# Virtual source size of a spherical point emitter

**Problem.** Electrons leave a sphere of radius $R$ and are accelerated by a spherically symmetric field.

(a) Show that an electron with tangential energy $E_t$ at the surface and final kinetic energy $E$ has an asymptote whose distance from the centre is $b=R\sqrt{E_t/E}$.

(b) Locate the virtual source and find its rms radius.

(c) Evaluate the radius for a model of a W(310) cold field tip of radius 100 nm at 3000 V.

## Premises and conventions

1. The motion is classical and nonrelativistic. The electrons, of mass $m$, do not interact with one another.
2. The potential energy $U(r)$ depends on the distance $r$ from the centre alone. It is continuous, does not increase with $r$, and tends to a finite limit, which is taken as the zero of energy: $U(\infty)=0$.
3. An electron starts at $r=R$ moving outwards. Its kinetic energy there is $E_r+E_t$, with a radial part $E_r>0$ and a tangential part $E_t\ge 0$.
4. For part (b), the emission is the same at every point of the sphere, and all directions of the tangential momentum are equally likely. The electrons considered share one final energy $E$.

The virtual source is the waist of the bundle formed by the asymptotes when they are extended backwards as straight lines. Its radius is measured as the rms distance from the axis.

## (a) The asymptote of one electron

**Step 1: conserved quantities.** The force points along the position vector $\mathbf r$, so the torque $\mathbf r\times\mathbf F$ vanishes and the angular momentum $\mathbf L=\mathbf r\times\mathbf p$ is constant. The orbit therefore lies in a plane. At the surface only the tangential momentum $\sqrt{2mE_t}$ contributes, hence

$$L=R\sqrt{2mE_t}.$$

The total energy is also constant. Since $U(\infty)=0$, it equals the final kinetic energy:

$$E=E_r+E_t+U(R).$$

The final momentum is $p=\sqrt{2mE}$.

**Step 2: the electron escapes.** The tangential momentum at distance $r$ is $L/r$. Energy conservation then gives the radial momentum $p_r$:

$$p_r^2(r)=2m\,[E-U(r)]-\frac{L^2}{r^2}.$$

For $r\ge R$, premise 2 gives $U(r)\le U(R)$, so $E-U(r)\ge E_r+E_t$. Inserting $L$,

$$p_r^2(r)\ge 2m\left[E_r+E_t\left(1-\frac{R^2}{r^2}\right)\right]\ge 2mE_r>0 .$$

The radial velocity never falls below $\sqrt{2E_r/m}$. The electron has no turning point and reaches arbitrarily large $r$.

**Step 3: the final direction.** Let $\varphi$ be the polar angle in the orbital plane, counted in the sense of the rotation. From $\dot\varphi=L/(mr^2)$ and $\dot r=p_r/m$,

$$\frac{d\varphi}{dr}=\frac{L}{r^2\,p_r(r)} .$$

Because $p_r$ has a positive lower bound, the integral of the right-hand side up to $r=\infty$ converges. The angle thus has a limit $\varphi_\infty$, and the angle still to be covered at distance $r$ is

$$\Delta(r)=\varphi_\infty-\varphi(r)=\int_r^\infty\frac{L\,dr'}{r'^2\,p_r(r')} .$$

The tangential momentum $L/r$ tends to zero, so the velocity also turns into the direction $\varphi_\infty$.

**Step 4: the distance of the asymptote.** Draw the line through the centre in the direction $\varphi_\infty$. The electron's distance from this line is $r\sin\Delta(r)$. To find its limit, substitute $r'=r/u$, for which $dr'/r'^2=-du/r$:

$$r\,\Delta(r)=\int_0^1\frac{L\,du}{p_r(r/u)} .$$

For $0<u\le1$ the argument $r/u$ is at least $r$. As $r\to\infty$, $p_r(r/u)$ therefore tends to $p$ uniformly in $u$, and the integral tends to $L/p$. Since $\Delta\to0$, $\sin\Delta$ may be replaced by $\Delta$ in the limit:

$$b=\lim_{r\to\infty}r\sin\Delta(r)=\frac{L}{p}=\frac{R\sqrt{2mE_t}}{\sqrt{2mE}} .$$

The electron approaches a straight line that is parallel to the direction $\varphi_\infty$ and passes the centre at the distance

$$\boxed{\,b=R\sqrt{\frac{E_t}{E}}\,}$$

The profile $U(r)$ between the surface and infinity has dropped out. The surface value $U(R)$ enters through the final energy $E=E_r+E_t+U(R)$.

**Check with a Coulomb field.** Take $U=K/r$ with $K>0$. With $\varphi$ measured from the point of closest approach of the complete hyperbola, the orbit is

$$\frac1r=\frac{mK}{L^2}\,(\varepsilon\cos\varphi-1),\qquad E=\frac{mK^2}{2L^2}\,(\varepsilon^2-1).$$

The distance $r$ becomes infinite at $\cos\varphi_\infty=1/\varepsilon$, where $\varepsilon\sin\varphi_\infty=\sqrt{\varepsilon^2-1}$. Setting $\varphi=\varphi_\infty-\Delta$ gives

$$\varepsilon\cos\varphi-1=\cos\Delta-1+\sqrt{\varepsilon^2-1}\,\sin\Delta .$$

Consequently

$$\lim_{\Delta\to0}r\sin\Delta=\frac{L^2}{mK\sqrt{\varepsilon^2-1}}=\frac{L}{\sqrt{2mE}},$$

where the last step uses the expression for $E$. This is the distance found in Step 4.

## (b) Position and radius of the virtual source

**Step 5: describe the asymptotes.** Let $\mathbf n$ be the unit vector of the final direction and $\mathbf b$ the vector from the centre to the nearest point of the asymptote. Then $\mathbf b\cdot\mathbf n=0$ and $|\mathbf b|=b$.

By premise 4 the whole set of orbits is unchanged by any rotation about the centre. Two consequences follow:

- For a fixed $\mathbf n$, all directions of $\mathbf b$ perpendicular to $\mathbf n$ are equally likely.
- The mean of $b^2$ at fixed $\mathbf n$ is the same for every $\mathbf n$. It therefore equals the mean over all emitted electrons of energy $E$:

$$\langle b^2\rangle=R^2\,\frac{\langle E_t\rangle}{E}.$$

Surface points that send no electrons into the accepted cone may be inactive without changing the accepted bundle.

**Step 6: intersect the asymptotes with a plane.** Let the optical axis $z$ pass through the centre, and let $\mathbf n$ make the angle $\theta<\pi/2$ with it. Choose the $x$ axis so that $\mathbf n=(\sin\theta,0,\cos\theta)$. With $\psi$ the angle of $\mathbf b$ about $\mathbf n$,

$$\mathbf b=b\,(\cos\psi\cos\theta,\ \sin\psi,\ -\cos\psi\sin\theta).$$

The asymptote consists of the points $\mathbf b+s\mathbf n$. It meets the plane $z=Z$ when $s\cos\theta=Z+b\cos\psi\sin\theta$. The transverse coordinates there are

$$x=b\cos\psi\cos\theta+(Z+b\cos\psi\sin\theta)\tan\theta=\frac{b\cos\psi}{\cos\theta}+Z\tan\theta,\qquad y=b\sin\psi .$$

**Step 7: find the waist.** Average $x^2+y^2$ over $\psi$. The cross term is proportional to $\cos\psi$ and vanishes, while $\cos^2\psi$ and $\sin^2\psi$ each average to $1/2$. With $1/\cos^2\theta=1+\tan^2\theta$,

$$\langle x^2+y^2\rangle_\psi=b^2\left(1+\tfrac12\tan^2\theta\right)+Z^2\tan^2\theta .$$

For every $\theta\neq0$ this is smallest at $Z=0$. The same is then true of its average over any accepted cone of directions around the axis. The virtual source lies in the plane through the centre of the sphere.

For a narrow cone, $\tan^2\theta\to0$, and the mean square distance from the axis at $Z=0$ tends to $\langle b^2\rangle$. The rms radius is

$$\boxed{\,\rho=R\sqrt{\frac{\langle E_t\rangle}{E}}\,}$$

In a narrow cone the two transverse directions contribute equally, so the rms width along one axis is $\sigma_x=\rho/\sqrt2$.

The ratio $\rho/R$ is $\sqrt{\langle E_t\rangle/E}$. The virtual source is thus far smaller than the tip when $\langle E_t\rangle\ll E$. At fixed $R$ and $\langle E_t\rangle$, a fourfold final energy halves its radius.

## (c) Numerical illustration

The tip is modelled as a sphere of radius $R=$ 100 nm that satisfies the premises. The voltage of 3000 V is taken to specify the final kinetic energy, $E=$ 3000 eV. The mean tangential energy is an assumed model parameter, $\langle E_t\rangle=$ 0.15 eV. The results below belong to this model.

The ratio of the virtual source radius to the tip radius is

$$\frac{\rho}{R}=\sqrt{\frac{\langle E_t\rangle}{E}}=0.00707.$$

Multiplication by the tip radius gives

$$\rho=0.707\ \text{nm},\qquad \sigma_x=\frac{\rho}{\sqrt2}=0.500\ \text{nm}.$$

Step 7 is illustrated for this model tip by the rms distance of the backward-extended asymptotes from the axis, plotted against the position $Z$ of the plane for three fixed angles $\theta$, with $R=$ 100 nm, $E=$ 3000 eV and $\langle E_t\rangle=$ 0.15 eV. Every curve has its minimum at $Z=0$, the plane through the centre of the sphere, and comes close to $\rho$ there. Away from this plane the distance grows faster for larger $\theta$.

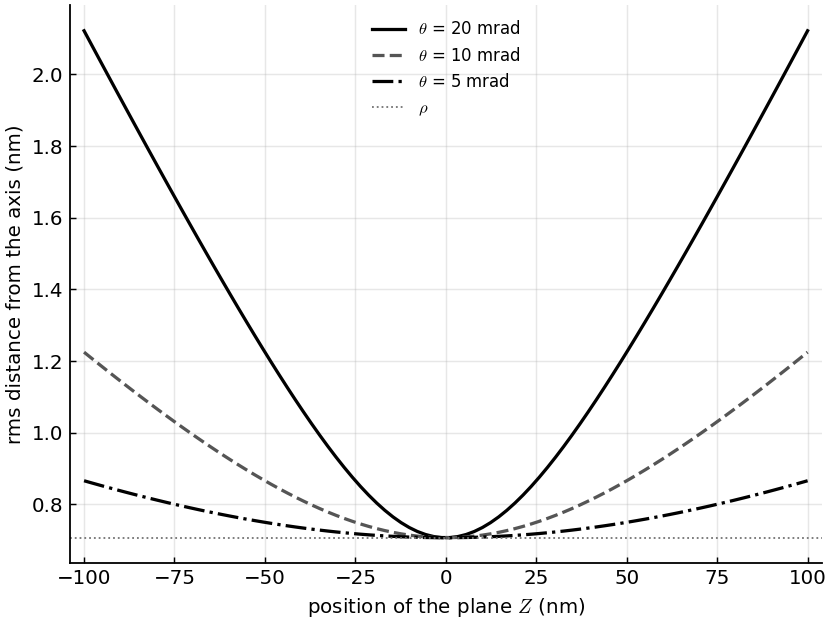

**Answer.** The virtual source of the model tip lies at the centre of the sphere and has an rms radius of 0.707 nm, less than one hundredth of the tip radius.